\section*{Opposite-spin MP2 and the dispersion energy of a model CO$_2$ crystal}

\subsection*{Problem}

\textbf{Lecturer:} Take a model of solid CO$_2$: closed-shell linear molecules centred on a face-centred cubic lattice of cube edge $L=5.6\,\text{\AA}$. This edge and all molecular data below are assumed parameters, so the results belong to the model. Each molecule has $o_{\rm m}=8$ correlated occupied orbitals $i,j$, $v_{\rm m}=80$ virtual orbitals $a,b$, and $N_{\rm m}=250$ auxiliary functions $P,Q$, all real.

An excitation $i\to a$ has a gap $\Delta_{ia}=\epsilon_a-\epsilon_i>0$ and a transition length $\mathbf s_{ia}=\langle i|\mathbf r|a\rangle$. Excitations with nonzero $\mathbf s_{ia}$ fall into two classes, polarised along and across the molecular axis. Their gaps and their sums $D=\sum|\mathbf s_{ia}|^2$ over spatial orbitals are
\begin{equation}
\begin{aligned}
\Delta_\parallel&=20\ \text{eV}, & D_\parallel&=1.2\ \text{\AA}^2,\\
\Delta_\perp&=25\ \text{eV}, & D_\perp&=1.6\ \text{\AA}^2,
\end{aligned}
\end{equation}
where $D_\perp$ includes both transverse directions. Adopt three premises.
\begin{enumerate}
\item Each molecule keeps the canonical restricted Hartree--Fock orbitals and orbital energies that it has in isolation, and orbitals on different molecules do not overlap.
\item Intermolecular integrals are replaced by their dipole--dipole term, and pair energies are averaged over independent, uniformly distributed orientations.
\item Four shells of neighbours are summed explicitly. The rest form a uniform continuum outside a sphere whose volume is that belonging to the counted molecules, the central one included.
\end{enumerate}
Scale the opposite-spin (OS) and same-spin (SS) parts of the second-order M\o ller--Plesset (MP2) energy as
\begin{equation}
E=c_{\rm OS}E_{\rm OS}+c_{\rm SS}E_{\rm SS}.
\end{equation}
The pair $(c_{\rm OS},c_{\rm SS})$ is $(1,1)$ for MP2, $(6/5,1/3)$ for spin-component scaling (SCS), and $(1.3,0)$ for scaled opposite-spin MP2 (SOS).

(a) Write $E_{\rm OS}$ in a form whose cost grows as the fourth power of system size. Compare it with assembling the four-index integrals for $M=32$ molecules, with an assumed $n_q=8$ quadrature points.

(b) Find the OS and SS parts of the dispersion coefficient $C_6$, in closed form and with a two-point quadrature.

(c) Find the molar dispersion energy of the crystal in the three schemes.

(d) With $c_{\rm SS}=0$, find the $c_{\rm OS}$ that recovers MP2 at long range.

\subsection*{Solution}

\textbf{Student:} The orbitals are the same for both spins. Why should the two parts differ at all?

\textbf{Lecturer:} Because of exchange. With $\kappa=e^2/4\pi\varepsilon_0=14.40\ \text{eV\,\AA}$, define the integrals, which are energies, by
\begin{equation}
(ia|jb)=\kappa\iint\frac{\phi_i(\mathbf r_1)\phi_a(\mathbf r_1)\,\phi_j(\mathbf r_2)\phi_b(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .
\end{equation}
Give $i,j,a,b$ the spins $\sigma,\tau,\sigma',\tau'$. The MP2 energy is
\begin{equation}
E_{\rm MP2}=-\frac14\sum_{ijab}\sum_{\sigma\tau\sigma'\tau'}
\frac{\left[(ia|jb)\delta_{\sigma\sigma'}\delta_{\tau\tau'}-(ib|ja)\delta_{\sigma\tau'}\delta_{\tau\sigma'}\right]^2}{\Delta_{ia}+\Delta_{jb}} .
\end{equation}
For $\sigma\ne\tau$, two spin assignments give $(ia|jb)^2$ and two give $(ib|ja)^2$. For $\sigma=\tau$, two assignments give $[(ia|jb)-(ib|ja)]^2$. The denominator is unchanged by swapping $a$ and $b$, so the two squared integrals have equal sums, and
\begin{equation}\label{eq:os}
E_{\rm OS}=-\sum_{ijab}\frac{(ia|jb)^2}{\Delta_{ia}+\Delta_{jb}},
\end{equation}
\begin{equation}\label{eq:ss}
E_{\rm SS}=-\sum_{ijab}\frac{(ia|jb)^2-(ia|jb)(ib|ja)}{\Delta_{ia}+\Delta_{jb}} .
\end{equation}

\subsubsection*{(a) The fourth-order form}

\textbf{Student:} Dropping exchange does not separate anything. In Eq.~\eqref{eq:os} both the integral and the denominator still tie $ia$ to $jb$.

\textbf{Lecturer:} We separate them in turn. First replace the integrals by their density fit in $N_{\rm aux}$ linearly independent auxiliary functions, with the Coulomb metric $V_{PQ}=(P|Q)$:
\begin{equation}\label{eq:fit}
(ia|jb)=\sum_P B_{ia}^PB_{jb}^P,\qquad
B_{ia}^P=\sum_Q(ia|Q)\,[V^{-1/2}]_{QP}.
\end{equation}
Then write each positive denominator $\Delta$ as a Laplace integral and apply a quadrature with nodes $t_q$ and weights $w_q$:
\begin{equation}\label{eq:lap}
\frac1\Delta=\int_0^\infty e^{-t\Delta}\,dt\approx\sum_{q=1}^{n_q}w_q\,e^{-t_q\Delta}.
\end{equation}
The exponential of $\Delta_{ia}+\Delta_{jb}$ is a product, and the squared integral is $\sum_{PQ}(B_{ia}^PB_{ia}^Q)(B_{jb}^PB_{jb}^Q)$. At fixed $q,P,Q$, the sums over $ia$ and $jb$ are therefore two copies of one factor. Within the fit and the quadrature,
\begin{equation}\label{eq:z}
E_{\rm OS}=-\sum_q w_q\sum_{PQ}\left(Z_{PQ}^q\right)^2,\qquad
Z_{PQ}^q=\sum_{ia}B_{ia}^PB_{ia}^Q\,e^{-t_q\Delta_{ia}} .
\end{equation}
Here $B$ is in eV$^{1/2}$, $Z$ in eV, and $t_q$ and $w_q$ in eV$^{-1}$, so $E_{\rm OS}$ is in eV.

\textbf{Student:} A larger cluster has more terms. If it needs more quadrature points, you have hidden a power of the size in $n_q$.

\textbf{Lecturer:} Suppose Eq.~\eqref{eq:lap} has a relative error of at most $\eta$ for every denominator that occurs. All terms of Eq.~\eqref{eq:os} have the same sign, so the quadrature error of their sum is also at most $\eta$ in relative terms. By premise 1, adding molecules creates no new values of the denominator. One rule thus serves every $M$.

For $o=Mo_{\rm m}$ occupied orbitals, $v=Mv_{\rm m}$ virtual orbitals and $N_{\rm aux}=MN_{\rm m}$, building all $Z^q$ takes $n_q\,ovN_{\rm aux}^2$ multiplications, to leading order and without index symmetry. That grows as $M^4$. Assembling all $(ia|jb)$ from Eq.~\eqref{eq:fit} takes $o^2v^2N_{\rm aux}$, which grows as $M^5$. The ratio is
\begin{equation}
\frac{o^2v^2N_{\rm aux}}{n_q\,ovN_{\rm aux}^2}
=\frac{M\,o_{\rm m}v_{\rm m}}{n_qN_{\rm m}}=10.2,
\end{equation}
and it exceeds one for $M>3.125$.

\textbf{Student:} You have not counted the construction of $B$. And why not treat exchange in the same way?

\textbf{Lecturer:} Both routes need $B$. Transforming a three-index array one index at a time, including the multiplication by $V^{-1/2}$, involves four indices per step and is again of fourth order. The exchange product is $\sum_{PQ}B_{ia}^PB_{jb}^PB_{ib}^QB_{ja}^Q$. It ties $i$ to both $a$ and $b$, so it does not split into an $ia$ factor and a $jb$ factor. Setting $c_{\rm SS}=0$ removes that product.

\subsubsection*{(b) Two distant molecules}

\textbf{Student:} Then SOS loses little at long range, since exchange needs overlap.

\textbf{Lecturer:} Setting $c_{\rm SS}=0$ also removes the first term of Eq.~\eqref{eq:ss}, which needs no overlap. Take molecules $X$ and $Y$. By premise 1, the product $\phi_i\phi_a$ vanishes unless both orbitals belong to one molecule. Terms with all four orbitals on one molecule are those of the isolated molecule and cancel from the interaction energy. The remaining terms define the dispersion energy: $ia$ on $X$ and $jb$ on $Y$, or the reverse. In these, $(ib|ja)$ contains products of orbitals on different molecules and vanishes. Hence
\begin{equation}\label{eq:equal}
E_{\rm OS}^{XY}=E_{\rm SS}^{XY}
=-2\sum_{ia\in X}\sum_{jb\in Y}\frac{(ia|jb)^2}{\Delta_{ia}+\Delta_{jb}},
\end{equation}
where the factor 2 counts the two assignments. This equality concerns the intermolecular terms; the intramolecular terms keep their exchange. Each spin component supplies half of the MP2 dispersion energy, so the scaled energy is
\begin{equation}\label{eq:f}
E^{XY}=f\,E_{\rm MP2}^{XY},\qquad f=\frac{c_{\rm OS}+c_{\rm SS}}{2}.
\end{equation}

\textbf{Student:} These molecules are linear. I would expect the ratio to depend on how they point.

\textbf{Lecturer:} Equation~\eqref{eq:f} used neither a multipole expansion nor an average, so under premise 1 it holds for every orientation. Premise 2 enters now, to give a value to $C_6$. Orthogonality makes the charge of $\phi_i\phi_a$ zero, so its expansion starts with the dipole. For a separation $R$ along the unit vector $\mathbf u$,
\begin{equation}
(ia|jb)=\frac{\kappa}{R^3}\,\mathbf s_{ia}^{\mathsf T}\,T\,\mathbf s_{jb},\qquad
T=\mathbf 1-3\,\mathbf u\mathbf u^{\mathsf T}.
\end{equation}
The eigenvalues of $T$ are $1,1,-2$, so $\operatorname{tr}T^2=6$. Averaging over the orientation of a molecule turns $\mathbf s\mathbf s^{\mathsf T}$ into $|\mathbf s|^2\mathbf 1/3$. The two independent averages give the factor $6/9$:
\begin{equation}
\left\langle(ia|jb)^2\right\rangle=\frac23\,\frac{\kappa^2}{R^6}\,|\mathbf s_{ia}|^2|\mathbf s_{jb}|^2 .
\end{equation}
Insert this in Eq.~\eqref{eq:equal} and define $C_6$ by $\langle E^{XY}\rangle=-C_6/R^6$. For our two classes,
\begin{equation}\label{eq:c6}
C_6^{\rm OS}=C_6^{\rm SS}=\frac43\kappa^2\left[
\frac{D_\parallel^2}{2\Delta_\parallel}
+\frac{2D_\parallel D_\perp}{\Delta_\parallel+\Delta_\perp}
+\frac{D_\perp^2}{2\Delta_\perp}\right].
\end{equation}
With the data,
\begin{equation}
\begin{aligned}
C_6^{\rm OS}&=276.5\ \text{eV}^2\,\text{\AA}^2\times
\left(0.0360+0.0853+0.0512\right)\text{\AA}^4\,\text{eV}^{-1}\\
&=47.7\ \text{eV\,\AA}^6 ,
\end{aligned}
\end{equation}
and $C_6^{\rm MP2}=2C_6^{\rm OS}=95.4\ \text{eV\,\AA}^6$.

\textbf{Student:} You went back to the denominators. Does the fourth-order formula give the same coefficient?

\textbf{Lecturer:} In Eq.~\eqref{eq:z}, $Z^q$ is a sum $Z^{q,X}+Z^{q,Y}$ over the two molecules. The cross term of its square is
\begin{equation}
2\sum_{PQ}Z_{PQ}^{q,X}Z_{PQ}^{q,Y}
=2\sum_{ia\in X}\sum_{jb\in Y}(ia|jb)^2\,e^{-t_q(\Delta_{ia}+\Delta_{jb})}.
\end{equation}
The same dipole term and the same average then give
\begin{equation}\label{eq:g}
C_6^{\rm OS}\approx\frac43\kappa^2\sum_qw_q\,G(t_q)^2,\qquad
G(t)=D_\parallel e^{-t\Delta_\parallel}+D_\perp e^{-t\Delta_\perp}.
\end{equation}
Use the two-point Gauss--Laguerre rule for the weight function $e^{-x}$, with nodes $x_q=2\mp\sqrt2$ and weights $W_q=(2\pm\sqrt2)/4$. Substituting $t=x/\Delta_0$, with $\Delta_0=\Delta_\parallel+\Delta_\perp=45$ eV, gives $t_q=x_q/\Delta_0$ and $w_q=W_qe^{x_q}/\Delta_0$:
\begin{center}
\begin{tabular}{cccc}
\hline
$q$ & $t_q$ (eV$^{-1}$) & $w_q$ (eV$^{-1}$) & $G(t_q)$ (\AA$^2$)\\
\hline
1 & 0.01302 & 0.03407 & 2.080\\
2 & 0.07587 & 0.09891 & 0.5032\\
\hline
\end{tabular}
\end{center}
With unrounded entries, Eq.~\eqref{eq:g} yields $47.6991\ \text{eV\,\AA}^6$, against $47.6997\ \text{eV\,\AA}^6$ from Eq.~\eqref{eq:c6}. The difference is 13 parts per million. It lies within the bound $\eta$, the largest relative error of this rule at the three denominators, which is 30 parts per million.

\subsubsection*{(c) The crystal}

\textbf{Student:} In the crystal each molecule has many neighbours. What allows you to add pair energies?

\textbf{Lecturer:} Each nonzero term of Eqs.~\eqref{eq:os} and \eqref{eq:ss} contains two excitations, each confined to one molecule. Under premise 1, this second-order energy is therefore a sum over molecules and pairs of molecules.

The lattice sites are $(L/2)(h,k,l)$ with integers of even sum. The nearest-neighbour distance is $d=L/\sqrt2=3.960\,\text{\AA}$, and the number density is $\rho=\sqrt2/d^3$. The shells $h^2+k^2+l^2=2,4,6,8$ hold $12,6,24,12$ molecules at distances $d,\sqrt2\,d,\sqrt3\,d,2d$. With the central molecule that makes $N_c=55$, and premise 3 fixes the continuum radius $R_c$ by $4\pi\rho R_c^3/3=N_c$. The continuum contributes to $S=\sum(d/R)^6$ the amount
\begin{equation}
d^6\int_{R_c}^\infty\frac{4\pi\rho R^2}{R^6}\,dR
=\frac{4\pi\rho\,d^6}{3R_c^3}=\frac{32\pi^2}{9N_c},
\end{equation}
so that
\begin{equation}
S=12+\frac{6}{2^3}+\frac{24}{3^3}+\frac{12}{4^3}+\frac{32\pi^2}{9N_c}=14.46.
\end{equation}
Each pair is shared by two molecules. With the Avogadro constant $N_A$, the molar dispersion energy is
\begin{equation}
U=-\frac{N_A}{2}\,S\,f\,\frac{C_6^{\rm MP2}}{d^6},\qquad
\frac{C_6^{\rm MP2}}{d^6}=24.75\ \text{meV}.
\end{equation}
The three schemes give:
\begin{center}
\begin{tabular}{lccc}
\hline
Scheme & $f$ & $C_6$ (eV\,\AA$^6$) & $U$ (kJ\,mol$^{-1}$)\\
\hline
MP2 & 1 & 95.4 & $-17.3$\\
SCS & 0.77 & 73.1 & $-13.2$\\
SOS & 0.65 & 62.0 & $-11.2$\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} So SOS misses 35\% of the binding, although its coefficient is larger than one?

\textbf{Lecturer:} It misses that fraction of the model's MP2 dispersion energy, or $6.0$ kJ\,mol$^{-1}$, because it multiplies one half by 1.3 and discards the other. SCS misses 23\%, or $4.0$ kJ\,mol$^{-1}$. These fractions refer to $U$, which by definition excludes the Hartree--Fock interaction and by premise 1 excludes overlap and orbital relaxation.

The SCS and SOS curves lie above the MP2 curve throughout the plot of $U$ against the cube edge $L$, drawn with the molecular gaps and sums $D$ held fixed and our value $L=5.6\,\text{\AA}$ marked. All three vary as $L^{-6}$, so SCS keeps the fraction $f=0.77$ of the MP2 energy and SOS the fraction $f=0.65$ at every edge. Moving the molecules apart shrinks the missing energy, but not the missing fraction.

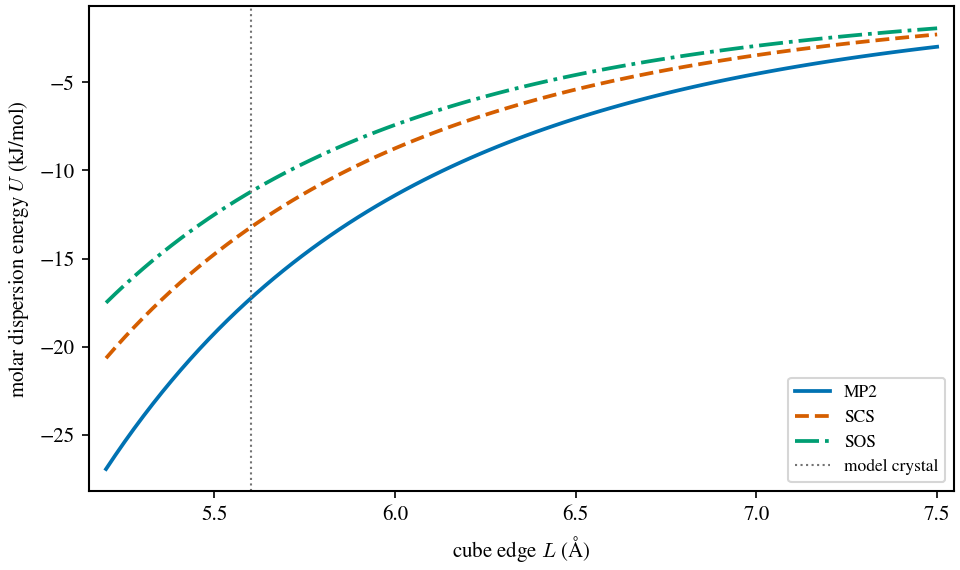

\subsubsection*{(d) Recovering the long-range limit}

\textbf{Student:} Equation~\eqref{eq:f} gives $f=1$ when $c_{\rm OS}+c_{\rm SS}=2$. With $c_{\rm SS}=0$, I would set $c_{\rm OS}=2$ everywhere and be done.

\textbf{Lecturer:} That restores $U$, but it also rescales the terms within each molecule. For $i=j$ we have $(ia|ib)=(ib|ia)$, so the same-spin term in Eq.~\eqref{eq:ss} vanishes. Your choice doubles the MP2 energy of the two electrons in each occupied orbital. The long-range condition asks less: $c_{\rm OS}$ must tend to 2 as the separation grows.

\textbf{Student:} But a coefficient that depends on the distance between $i$ and $j$ ties them together again, and we lose Eq.~\eqref{eq:z}.

\textbf{Lecturer:} Put the distance dependence into the operator. Evaluate $E_{\rm OS}$, with no further prefactor, after the replacement
\begin{equation}
\frac{\kappa}{r}\;\longrightarrow\;\kappa\,\frac{1+\lambda\operatorname{erf}(\omega r)}{r},\qquad \lambda>0,\quad\omega>0,
\end{equation}
where $r$ is the distance between the electrons and $\omega$ is an inverse length. At wave number $p$, its Fourier transform is $4\pi\kappa\,(1+\lambda e^{-p^2/4\omega^2})/p^2$, which is positive. The metric $V$ built with this operator is therefore positive definite, and Eqs.~\eqref{eq:fit} and \eqref{eq:z} keep their form and their fourth-order cost.

The ratio of the new operator to the Coulomb operator tends to 1 as $\omega r\to0$ and to $1+\lambda$ as $\omega r\to\infty$. The energy is quadratic in the integrals, so distant molecules have an effective $c_{\rm OS}=(1+\lambda)^2$. Setting this equal to 2 gives $\lambda=\sqrt2-1=0.414$, and for $\omega R\to\infty$
\begin{equation}
C_6=(1+\lambda)^2\,C_6^{\rm OS}=C_6^{\rm MP2}=95.4\ \text{eV\,\AA}^6 .
\end{equation}